\section*{When does the angular sputter yield of a Gaussian ellipsoid reduce to a power of the cosine?}

I am planning the tilt for milling SiO$_2$ with 2 keV Ar$^+$. My model puts the ion's energy into a Gaussian ellipsoid around the beam axis, with mean depth $a$, longitudinal width $s$ and transverse width $t$ (standard deviations). It gives an angular yield $Y(\theta)$ with three lengths in it, and I have also met the short form $\cos^{-f}\theta$. Which combinations of the lengths matter, what happens when each is small or large, and at which angles does one regime give way to the next?

\section*{Answer}

Two ratios of the lengths set the shape of the angular curve: $p=a/s$ and $q=t/s$. The yield relative to normal incidence is
\begin{equation}
y(\theta)\equiv\frac{Y(\theta)}{Y(0)}=\frac{s}{w}\exp\!\left[\frac{a^2}{2s^2}-\frac{a^2\cos^2\theta}{2w^2}\right],\qquad w^2=s^2\cos^2\theta+t^2\sin^2\theta ,
\end{equation}
and near normal incidence it acts as $\cos^{-f}\theta$ with $f=1+q^2(p^2-1)$. The main crossover lies at $q\tan\theta=1$.

\subsection*{Premises and derivation}

The angle $\theta$ runs from the surface normal to the beam, $0\le\theta<90^\circ$. The surface is a plane through the impact point. The deposited energy is that of an infinite medium, and the number of atoms emitted per unit area is $\Lambda$ times the energy density at the surface, with the same $\Lambda$ at every angle. Ion reflection and shadowing are left out of the model.

Let $x$ be the surface coordinate in the plane of incidence and $v$ the one across it. A surface point lies at $x\sin\theta$ along the beam and at transverse distances $x\cos\theta$ and $v$. With deposited energy $\varepsilon$,
\begin{equation}
Y=\frac{\Lambda\varepsilon}{(2\pi)^{3/2}st^2}\iint \exp\!\left[-\frac{(x\sin\theta-a)^2}{2s^2}-\frac{x^2\cos^2\theta+v^2}{2t^2}\right]dx\,dv .
\end{equation}
The $v$ integral gives $\sqrt{2\pi}\,t$. In the $x$ integral the coefficient of $-x^2/2$ is $\sin^2\theta/s^2+\cos^2\theta/t^2=w^2/(s^2t^2)$. Completing the square leaves the exponent
\begin{equation}
\frac{a^2t^2\sin^2\theta}{2s^2w^2}-\frac{a^2}{2s^2}=-\frac{a^2\cos^2\theta}{2w^2},
\end{equation}
so that
\begin{equation}
Y(\theta)=\frac{\Lambda\varepsilon}{\sqrt{2\pi}\,w}\exp\!\left[-\frac{a^2\cos^2\theta}{2w^2}\right].
\end{equation}
Division by $Y(0)$, where $w=s$, gives the formula at the top.

\subsection*{Dimensional analysis}

The factors $\Lambda$ and $\varepsilon$ cancel in $y$. Three lengths remain, and a dimensionless function can contain them through two ratios. Set $X=q^2\tan^2\theta$. Since $w^2=s^2\cos^2\theta\,(1+X)$,
\begin{equation}
y\cos\theta=G(X,p),\qquad G=\frac{1}{\sqrt{1+X}}\exp\!\left[\frac{p^2}{2}\,\frac{X}{1+X}\right].
\end{equation}
At fixed $p$, the curves for different $q$ therefore collapse when $y\cos\theta$ is plotted against $q\tan\theta$.

The function $G$ has a direct meaning. A beam of flux $J$, counted per area normal to the beam, brings $J\cos\theta$ ions to each unit of surface area. The surface recedes along its normal at a speed proportional to $J\,Y\cos\theta$, so $G$ is the recession speed relative to that at normal incidence.

Energy enters through the lengths. If $a$, $s$ and $t$ all grow as $E^k$, then $p$, $q$ and the whole angular curve stay fixed. If also $\varepsilon\propto E$ and $\Lambda$ is constant, then $Y(0)\propto E^{1-k}$.

\subsection*{Small and large angle}

With $u=\sin^2\theta$ and $D=1+(q^2-1)u$, the same result reads
\begin{equation}
\ln y=\frac12\left[\frac{p^2q^2u}{D}-\ln D\right].
\end{equation}
To first order in $u$ this is $\tfrac12[p^2q^2-(q^2-1)]u=\tfrac12fu$. Because $\ln\cos^{-f}\theta=-\tfrac12f\ln(1-u)=\tfrac12fu+\tfrac14fu^2+\dots$, the exponent $f$ matches the first order. Subtracting the second orders gives the leading correction:
\begin{equation}
\ln\!\left(y\cos^f\theta\right)=C u^2+O(u^3),\qquad C=\frac{q^2}{4}\left[q^2-1-p^2(2q^2-1)\right].
\end{equation}

Towards grazing incidence, expand in $\cos^2\theta$ instead:
\begin{equation}
y=\frac{e^{p^2/2}}{q}\left[1-\frac{p^2+1-q^2}{2q^2}\cos^2\theta+O(\cos^4\theta)\right].
\end{equation}
The limit is finite, while $\cos^{-f}\theta$ diverges for $f>0$. If the limit $y_{90}=e^{p^2/2}/q$ exceeds 1 and $f>0$, the two leading forms meet at
\begin{equation}
\cos\theta_c=y_{90}^{-1/f}.
\end{equation}

Whether $y$ has a maximum in between follows from
\begin{equation}
\frac{d\ln y}{du}=\frac{p^2q^2-(q^2-1)D}{2D^2}.
\end{equation}
For $q\le1$ and $p>0$ this is positive, so the yield rises all the way to grazing. For $q>1$, $D$ runs from 1 to $q^2$, and an interior maximum exists when
\begin{equation}
1-\frac1{q^2}<p^2<q^2-1 .
\end{equation}
It sits at $D_*=p^2q^2/(q^2-1)$ and has the height $y_*=e^{(D_*-1)/2}/\sqrt{D_*}$. The lower edge of the window is $f=0$. At or below it the yield falls from normal incidence onwards; at or above the upper edge it rises throughout.

\subsection*{Small and large $q$: narrow and broad cascades}

At fixed $\theta$ and $p$, small $q$ means small $X$:
\begin{equation}
y=\frac{1}{\cos\theta}\left[1+\frac{p^2-1}{2}\,q^2\tan^2\theta+O(q^4)\right].
\end{equation}
The leading term is the $1/\cos\theta$ law. At fixed $\theta>0$, large $q$ means large $X$:
\begin{equation}
y=\frac{e^{p^2/2}}{q\sin\theta}\left[1-\frac{1+p^2}{2q^2\tan^2\theta}+O(q^{-4})\right].
\end{equation}
The functional form changes around $X=1$, that is at $\tan\theta_1=1/q$. The two leading terms themselves intersect at $\tan\theta=e^{p^2/2}/q$, which is later by the factor $e^{p^2/2}$.

\subsection*{Small and large $p$: shallow and deep cascades}

For small $p$, expanding the exponential gives
\begin{equation}
y=\frac{s}{w}\left[1+\frac{p^2}{2}\,\frac{X}{1+X}+O(p^4)\right].
\end{equation}
The depth then enters as a correction to a purely geometric factor. The exponent is bounded by $p^2/2$, so this bound reaches 1 at $p=\sqrt2$.

For large $p$ the rise moves to small tilts. Hold $\chi=pq\tan\theta$ fixed, so that $X=\chi^2/p^2$, and expand:
\begin{equation}
\ln y=\frac{\chi^2}{2}+\frac{1}{2p^2}\left[\left(\frac1{q^2}-1\right)\chi^2-\chi^4\right]+O(p^{-4}).
\end{equation}
The yield grows by the factor $e^{1/2}$ near $\tan\theta=1/(pq)$. The $\chi^4$ term becomes as large as the leading one at $\chi=p$, which is again $q\tan\theta=1$.

For milling, a sharper boundary lies at $p=1$. From
\begin{equation}
\frac{\partial\ln G}{\partial X}=\frac{p^2-(1+X)}{2(1+X)^2},
\end{equation}
the recession speed falls with tilt for every $q$ if $p\le1$. If $p>1$ it has one maximum, at
\begin{equation}
\tan\theta_m=\frac{\sqrt{p^2-1}}{q},\qquad G_{\max}=\frac{e^{(p^2-1)/2}}{p}.
\end{equation}
The same boundary separates $f<1$ from $f>1$.

\subsection*{Numbers for the SiO$_2$ model}

I take the assumed lengths $a=3.0$ nm, $s=1.8$ nm and $t=1.4$ nm for 2 keV Ar$^+$. They are model parameters, so the numbers below belong to the model. They give $p=1.67$, $q=0.778$ and
\begin{equation}
f=2.08,\qquad C=-0.148,\qquad y_{90}=5.16.
\end{equation}
If $\varepsilon$ is set equal to the ion energy, the energy deposited per unit depth at the surface is 111 eV/nm at normal incidence. Multiplying it by $\Lambda$ gives $Y(0)$.

\begin{center}
\begin{tabular}{cccc}
$\theta$ (degrees) & $y$, full formula & $\cos^{-f}\theta$ & recession speed $G$ \\
\hline
20 & 1.14 & 1.14 & 1.07 \\
40 & 1.66 & 1.74 & 1.27 \\
60 & 2.92 & 4.21 & 1.46 \\
80 & 4.77 & 37.8 & 0.828 \\
\end{tabular}
\end{center}

In order of use, the crossovers are:
\begin{itemize}
\item \textbf{Leaving the power law.} The leading correction $|C|\sin^4\theta$ reaches 0.02 at $\theta=37.3^\circ$. Since $C<0$, the power law lies above the full formula there to this order.
\item \textbf{Change of form.} $q\tan\theta=1$ at $\theta_1=52.1^\circ$.
\item \textbf{Power law meets grazing limit.} $\theta_c=63.0^\circ$.
\item \textbf{Fastest milling.} $\theta_m=59.7^\circ$, with a recession speed 1.46 times that at normal incidence.
\item \textbf{Tilt stops paying.} Beyond the maximum, $G$ falls monotonically to zero and crosses 1 once, where $p^2X/(1+X)=\ln(1+X)$. This is at $\theta=77.3^\circ$.
\end{itemize}

Here $q<1$, so the yield per ion keeps rising to grazing even though the recession speed has its maximum earlier. The difference is the factor $\cos\theta$ in the ion flux on the surface.

Matching $f$ to first order in $\sin^2\theta$ fixes the power law near normal incidence, and the plot compares $\cos^{-f}\theta$ with the full $y(\theta)$ for $a=3.0$ nm, $s=1.8$ nm and $t=1.4$ nm. The two curves run together at small tilt, then the power law climbs above the full formula and crosses the grazing limit $y_{90}$ at $\theta_c=63.0^\circ$. The full yield instead levels off towards that limit from below.

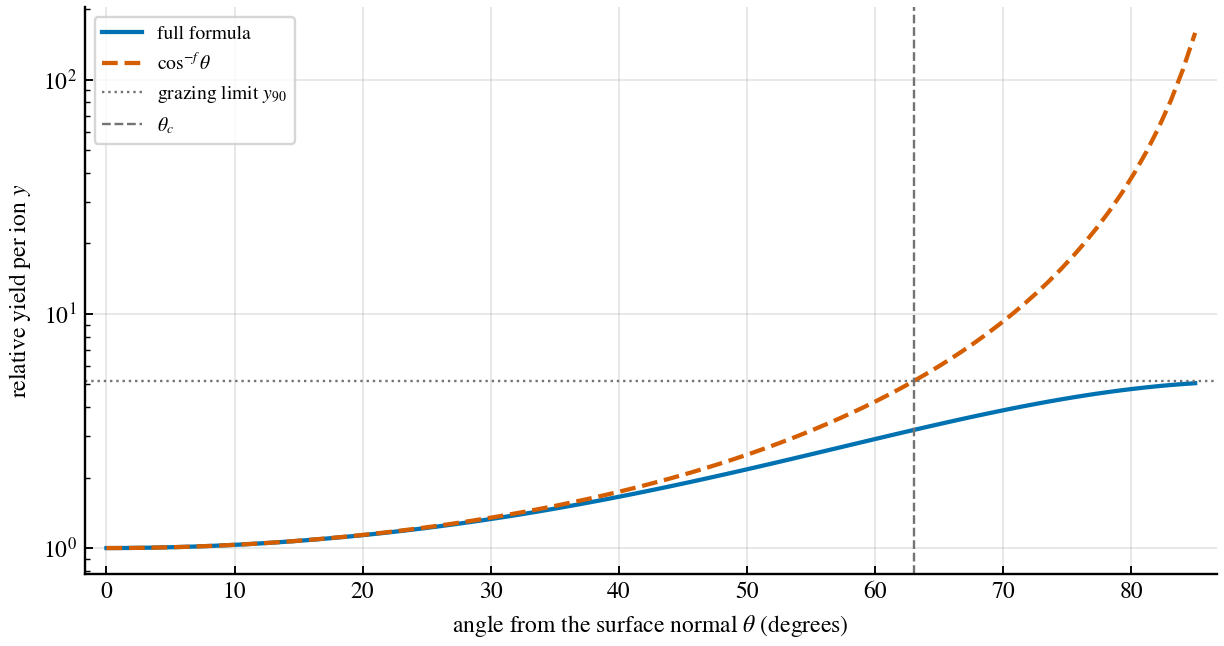

The exponent responds to the lengths as
\begin{equation}
\frac{\partial f}{\partial\ln a}=2p^2q^2,\qquad
\frac{\partial f}{\partial\ln s}=2q^2(1-2p^2),\qquad
\frac{\partial f}{\partial\ln t}=2q^2(p^2-1).
\end{equation}
The three add to zero, as they must for a quantity that a common rescaling leaves unchanged. Their values here are 3.36, −5.51 and 2.15. The longitudinal width has the largest magnitude, so for equal fractional uncertainties $s$ is the length to pin down first.